# Cross-spectrum from the dephasing of two Bell-state families

## Statement

Two spin qubits without exchange coupling have the Hamiltonian

$$H(t)=\frac{\hbar}{2}\sum_{j=1}^{2}\left[\Omega_j+\beta_j(t)\right]Z_j ,$$

where the Pauli operator $Z_j$ is $+1$ for spin $\uparrow$ and $-1$ for spin $\downarrow$. The shifts $\beta_j(t)$ of the angular precession frequencies $\Omega_j$ are classical, real, of zero mean, jointly stationary and jointly Gaussian, and they are independent of the qubit state. Angle brackets denote the average over noise histories. The covariances and two-sided spectra are

$$C_{jk}(\tau)=\langle\beta_j(t+\tau)\beta_k(t)\rangle=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,S_{jk}(\omega)\,e^{-i\omega\tau}. \tag{1}$$

The spectra are taken to be bounded, continuous and absolutely integrable. Since $C_{12}$ is real and $C_{21}(\tau)=C_{12}(-\tau)$, the real part of $S_{12}$ is even in $\omega$ and its imaginary part is odd.

Both qubits receive instantaneous $\pi$ pulses about $x$ at the same times. Each pulse reverses $Z_j$. In the frame that follows the pulses and the precession at $\Omega_j$,

$$\tilde H(t)=\frac{\hbar}{2}\,y(t)\sum_j\beta_j(t)Z_j ,\qquad F(\omega)=\int_0^T y(t)\,e^{i\omega t}\,dt . \tag{2}$$

The switching function $y(t)=\pm1$ starts at $+1$ and changes sign at each pulse, and $T$ is the duration of the sequence.

The parallel Bell states are $(|\uparrow\uparrow\rangle\pm|\downarrow\downarrow\rangle)/\sqrt2$, and the antiparallel ones are $(|\uparrow\downarrow\rangle\pm|\downarrow\uparrow\rangle)/\sqrt2$. Their decay exponents are defined from the averaged density matrix $\rho$ by

$$e^{-\chi_{\rm par}}=\left|\frac{\rho_{\uparrow\uparrow,\downarrow\downarrow}(T)}{\rho_{\uparrow\uparrow,\downarrow\downarrow}(0)}\right|,\qquad e^{-\chi_{\rm anti}}=\left|\frac{\rho_{\uparrow\downarrow,\downarrow\uparrow}(T)}{\rho_{\uparrow\downarrow,\downarrow\uparrow}(0)}\right| .$$

**Result.** Under these premises,

$$\boxed{\;\chi_{\rm par}-\chi_{\rm anti}=2\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,|F(\omega)|^2\,\mathrm{Re}\,S_{12}(\omega)\;} \tag{3}$$

The single-qubit spectra $S_{11}$ and $S_{22}$ cancel from the difference. All frequency integrals below run over the whole real axis.

## First derivation: statistics of the accumulated phases

This route solves the motion for one noise history and averages at the end.

**Evolution.** The Hamiltonians (2) at different times commute, so the propagator is

$$U=\exp\left[-\tfrac{i}{2}(\phi_1Z_1+\phi_2Z_2)\right],\qquad \phi_j=\int_0^T y(t)\,\beta_j(t)\,dt .$$

It multiplies $|\uparrow\uparrow\rangle$ by $e^{-i(\phi_1+\phi_2)/2}$ and $|\downarrow\downarrow\rangle$ by the complex conjugate. The parallel coherence therefore acquires the factor $e^{-i(\phi_1+\phi_2)}$. In the same way the antiparallel coherence acquires $e^{-i(\phi_1-\phi_2)}$.

**Average.** Each combination $\phi=\phi_1\pm\phi_2$ is a linear functional of jointly Gaussian noise, so it is a normal variable of zero mean. With variance $\sigma^2$,

$$\langle e^{-i\phi}\rangle=\int_{-\infty}^{\infty}\frac{d\phi}{\sqrt{2\pi\sigma^2}}\,e^{-\phi^2/2\sigma^2}e^{-i\phi}=e^{-\sigma^2/2}.$$

Hence, with the upper sign for the parallel family,

$$\chi_{\rm par,anti}=\tfrac12\langle\phi_1^2\rangle+\tfrac12\langle\phi_2^2\rangle\pm\langle\phi_1\phi_2\rangle , \tag{4}$$

and the difference of the exponents is $2\langle\phi_1\phi_2\rangle$.

**Covariance of the phases.** By the definition of $\phi_j$,

$$\langle\phi_j\phi_k\rangle=\int_0^T dt\int_0^T dt'\,y(t)\,y(t')\,C_{jk}(t-t').$$

Inserting (1) separates the two time integrals. The one over $t$ gives $F^*(\omega)$ and the one over $t'$ gives $F(\omega)$:

$$\langle\phi_j\phi_k\rangle=\int\frac{d\omega}{2\pi}\,|F(\omega)|^2\,S_{jk}(\omega). \tag{5}$$

Because $y$ is real, $|F|^2$ is even, and the odd function $\mathrm{Im}\,S_{12}$ integrates to zero. Equations (4) and (5) then give (3).

## Second derivation: equation of motion of the averaged state

This route averages the equation of motion first and integrates the resulting decay rates.

**Averaging the motion.** For one history the density matrix $\rho_\beta$ obeys

$$\dot\rho_\beta=-\frac{i}{2}\,y(t)\sum_j\beta_j(t)\,[Z_j,\rho_\beta]. \tag{6}$$

An equation for $\rho=\langle\rho_\beta\rangle$ requires the correlation $\langle\beta_j(t)\rho_\beta(t)\rangle$. The Furutsu–Novikov theorem, valid for a differentiable functional of zero-mean, jointly Gaussian noise, expresses it through the response to the noise:

$$\langle\beta_j(t)\rho_\beta(t)\rangle=\sum_k\int_0^t ds\,C_{jk}(t-s)\left\langle\frac{\delta\rho_\beta(t)}{\delta\beta_k(s)}\right\rangle . \tag{7}$$

The limits follow because $\rho_\beta(t)$ does not depend on the noise before preparation or after $t$.

**Response.** A change $\delta\beta_k$ during an interval $ds$ at time $s$ inserts an extra rotation about $Z_k$ by the angle $y(s)\,\delta\beta_k\,ds$. As $Z_k$ commutes with $\tilde H$ at all later times, this rotation can be moved to time $t$. Thus, for $0<s<t$,

$$\frac{\delta\rho_\beta(t)}{\delta\beta_k(s)}=-\frac{i}{2}\,y(s)\,[Z_k,\rho_\beta(t)].$$

Substitution into (7) and then into the average of (6) gives a closed equation:

$$\dot\rho=-\frac14\sum_{j,k}D_{jk}(t)\,[Z_j,[Z_k,\rho]],\qquad D_{jk}(t)=y(t)\int_0^t ds\,y(s)\,C_{jk}(t-s). \tag{8}$$

**Decay rates.** Label the basis states by the eigenvalues $m=(m_1,m_2)$ of $Z_1$ and $Z_2$. Then $[Z_j,\rho]_{mn}=(m_j-n_j)\rho_{mn}$. The pair of differences $m_j-n_j$ is $(2,2)$ for the parallel coherence and $(2,-2)$ for the antiparallel one, so

$$\dot\chi_{\rm par,anti}=D_{11}+D_{22}\pm(D_{12}+D_{21}). \tag{9}$$

**Passage to frequency.** Define the running transform $F_t(\omega)=\int_0^t y(s)e^{i\omega s}ds$. Between pulses,

$$\frac{\partial|F_t|^2}{\partial t}=2\,\mathrm{Re}\left[y(t)e^{i\omega t}F_t^*\right]=2\,y(t)\int_0^t ds\,y(s)\cos\omega(t-s).$$

Equation (1) and the parity of $S_{12}$ give

$$C_{12}(\tau)+C_{21}(\tau)=2\int\frac{d\omega}{2\pi}\,\mathrm{Re}\,S_{12}(\omega)\cos\omega\tau .$$

Using these two relations in the definition of $D_{jk}$ turns (9) into

$$\frac{d}{dt}\left(\chi_{\rm par}-\chi_{\rm anti}\right)=2(D_{12}+D_{21})=2\int\frac{d\omega}{2\pi}\,\mathrm{Re}\,S_{12}(\omega)\,\frac{\partial|F_t|^2}{\partial t}.$$

Both exponents and $F_t$ vanish at $t=0$, and $F_T=F$. Integration from $0$ to $T$ gives (3).

## What each route assumes

**Shared premises.** Both routes use the Hamiltonian (2): classical noise along $z$, no exchange, and instantaneous, simultaneous pulses. Both use stationarity to write the covariance as a function of one time difference, and both require the same noise statistics for the two preparations. Neither expands in the strength of the noise or in its correlation time.

**The first route** needs the propagator in closed form. It uses Gaussian statistics at a single step, for the two numbers $\phi_1\pm\phi_2$. Equation (3) therefore holds for any stationary noise that makes these two variables normal for the chosen sequence and duration.

Identical pulses enter this route in (5). With different switching functions, $|F|^2$ is replaced by $F_1^*F_2$, whose imaginary part brings in $\mathrm{Im}\,S_{12}$.

The route also admits additional local noise, Gaussian or not. Let it add phases $\theta_1$ and $\theta_2$ that are independent of each other and of the $\beta_j$. The two coherences gain the factors $\langle e^{-i\theta_1}\rangle\langle e^{\mp i\theta_2}\rangle$. These have equal moduli, so they cancel from (3) provided they do not vanish.

**The second route** needs the Gaussian law of the whole pair of processes, because (7) is applied at every intermediate time. It uses no distribution of accumulated phases. It uses the commutation of $Z_k$ with $\tilde H$ to close the equation of motion. In return, (8) governs the whole density matrix for any initial state that is independent of the noise.

## Reading off the cross-spectrum

Since $y^2=1$, Parseval's theorem gives $\int|F|^2d\omega/2\pi=T$. The quantity $(\chi_{\rm par}-\chi_{\rm anti})/2T$ is therefore an average of $\mathrm{Re}\,S_{12}$ with a non-negative, normalised weight.

Let $y$ be a square wave with pulse spacing $\tau_p$, lasting a whole number of periods $2\tau_p$. Its Fourier coefficients at the frequencies $k\pi/\tau_p$ have squared modulus $4/(\pi^2k^2)$ for odd $k$ and vanish for even $k$. By Fejér's theorem the weight concentrates at these frequencies as the number of periods grows. Pairing $k$ with $-k$ gives

$$\lim_{T\to\infty}\frac{\chi_{\rm par}-\chi_{\rm anti}}{2T}=\frac{8}{\pi^2}\sum_{k=1,3,5,\dots}\frac{\mathrm{Re}\,S_{12}(k\pi/\tau_p)}{k^2}.$$

## Two MOS dots sharing one oxide trap

In a model of two MOS dots, the charge state $\xi(t)=\pm1$ of one oxide trap shifts the precession frequencies by $\beta_j=v_j\xi$. The trap is stationary and switches at a constant rate $\gamma$ in each direction. Then

$$C_{12}(\tau)=v_1v_2\,e^{-2\gamma|\tau|},\qquad S_{12}(\omega)=\frac{4\gamma\,v_1v_2}{\omega^2+4\gamma^2}.$$

The parallel coherence couples to the trap through $v=v_1+v_2$, and the antiparallel one through $v=v_1-v_2$.

**Gaussian noise with this spectrum.** For a Hahn echo, with one pulse at $T/2$,

$$|F|^2=\frac{16\sin^4(\omega T/4)}{\omega^2}=\frac{8\left[1-\cos(\omega T/2)\right]-2\left[1-\cos\omega T\right]}{\omega^2}.$$

Each term is integrated with

$$\int\frac{d\omega}{2\pi}\,\frac{1-\cos\omega t}{\omega^2}\,\frac{4\gamma}{\omega^2+4\gamma^2}=\frac{2\gamma t-1+e^{-2\gamma t}}{4\gamma^2}.$$

With $G(x)=2x-3+4e^{-x}-e^{-2x}$, equations (3) to (5) give

$$\chi=\frac{v^2}{4\gamma^2}\,G(\gamma T),\qquad \chi_{\rm par}-\chi_{\rm anti}=\frac{v_1v_2}{\gamma^2}\,G(\gamma T). \tag{10}$$

As the integral of a non-negative function, $G$ is positive for $T>0$. The difference thus has the sign of $v_1v_2$.

**The two-state trap.** A variable with two values is not Gaussian, so its average needs a separate calculation. Let $w_\pm(t)$ be the contributions to the mean phase factor from histories with $\xi(t)=\pm1$. They obey

$$\dot w_\pm=\mp i\,y\,v\,w_\pm-\gamma(w_\pm-w_\mp),\qquad w_\pm(0)=\tfrac12 .$$

For $W=w_++w_-$ and $Q=i(w_+-w_-)$ this becomes

$$\frac{d}{dt}\begin{pmatrix}W\\Q\end{pmatrix}=(A_y-\gamma)\begin{pmatrix}W\\Q\end{pmatrix},\qquad A_y=\begin{pmatrix}\gamma&-yv\\yv&-\gamma\end{pmatrix}.$$

Take $|v|<\gamma$ and set $\mu=\sqrt{\gamma^2-v^2}$. The square of $A_y$ is $\mu^2$ times the unit matrix, so each half of the echo has the propagator $e^{-\gamma T/2}[\cosh(\mu T/2)+(A_y/\mu)\sinh(\mu T/2)]$. Applying it with $y=+1$ and then $y=-1$ to the initial values $W=1$, $Q=0$ gives

$$e^{-\chi}=W(T)=e^{-\gamma T}\left[\frac{\gamma^2\cosh\mu T-v^2}{\mu^2}+\frac{\gamma}{\mu}\sinh\mu T\right]. \tag{11}$$

At fixed $\gamma$ and $T$, expansion in $v^2$ yields $\chi=v^2G(\gamma T)/4\gamma^2+O(v^4)$. For a single trap, (10) therefore holds up to terms of fourth order in the couplings. For $v_1=v_2$, both (10) and (11) give $\chi_{\rm anti}=0$.

**Model values.** Assume the couplings $v_1$ = 2 × 10⁵ rad/s and $v_2$ = 10⁵ rad/s and the three switching rates in the table. The echo lasts $T$ = 2 × 10⁻⁵ s.

| Assumed $\gamma$ (1/s) | $\chi_{\rm par}$, Eq. (10) | $\chi_{\rm anti}$, Eq. (10) | Difference, Eq. (10) | Difference, Eq. (11) | Excess of (11) over (10) (%) |
|---|---|---|---|---|---|
| 4 × 10⁵ | 1.83 | 0.203 | 1.63 | 1.87 | 15 |
| 10⁶ | 0.833 | 0.0925 | 0.740 | 0.757 | 2.4 |
| 4 × 10⁶ | 0.221 | 0.0245 | 0.196 | 0.197 | 0.15 |

In all three cases the parallel states decay more than the antiparallel ones. The relative excess of the two-state difference over the Gaussian one falls from row to row as the trap becomes faster.

The switching rate $\gamma$ is varied continuously in the figure, within the range $\gamma>v_1+v_2$, with $v_1$ = 2 × 10⁵ rad/s, $v_2$ = 10⁵ rad/s and $T$ = 2 × 10⁻⁵ s held fixed. The echo difference $\chi_{\rm par}-\chi_{\rm anti}$ decreases with $\gamma$ both for Gaussian noise, Eq. (10), and for the two-state trap, Eq. (11). The two-state curve lies visibly higher where $\gamma$ is comparable to $v_1+v_2$, and the curves merge for a fast trap.

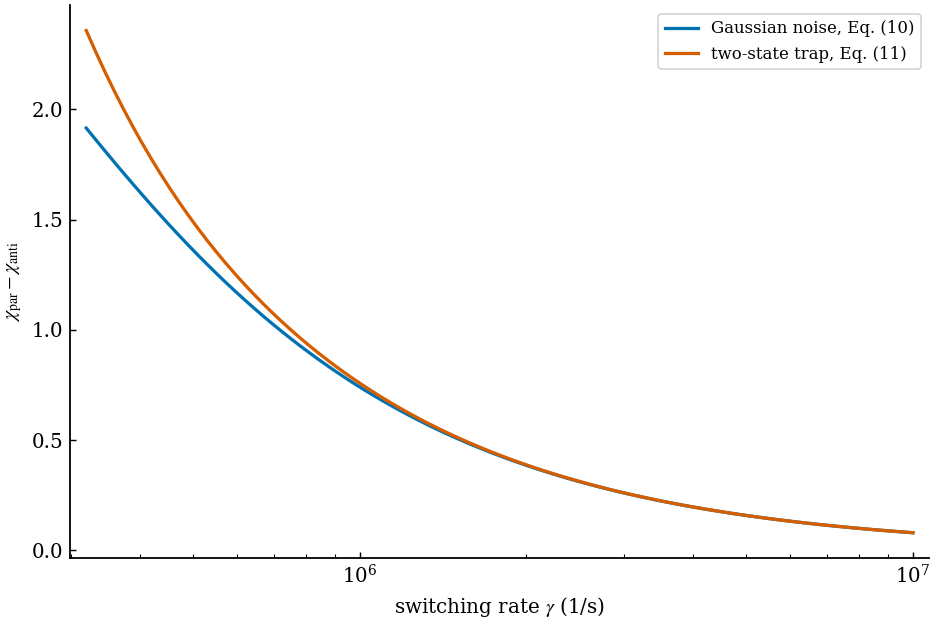

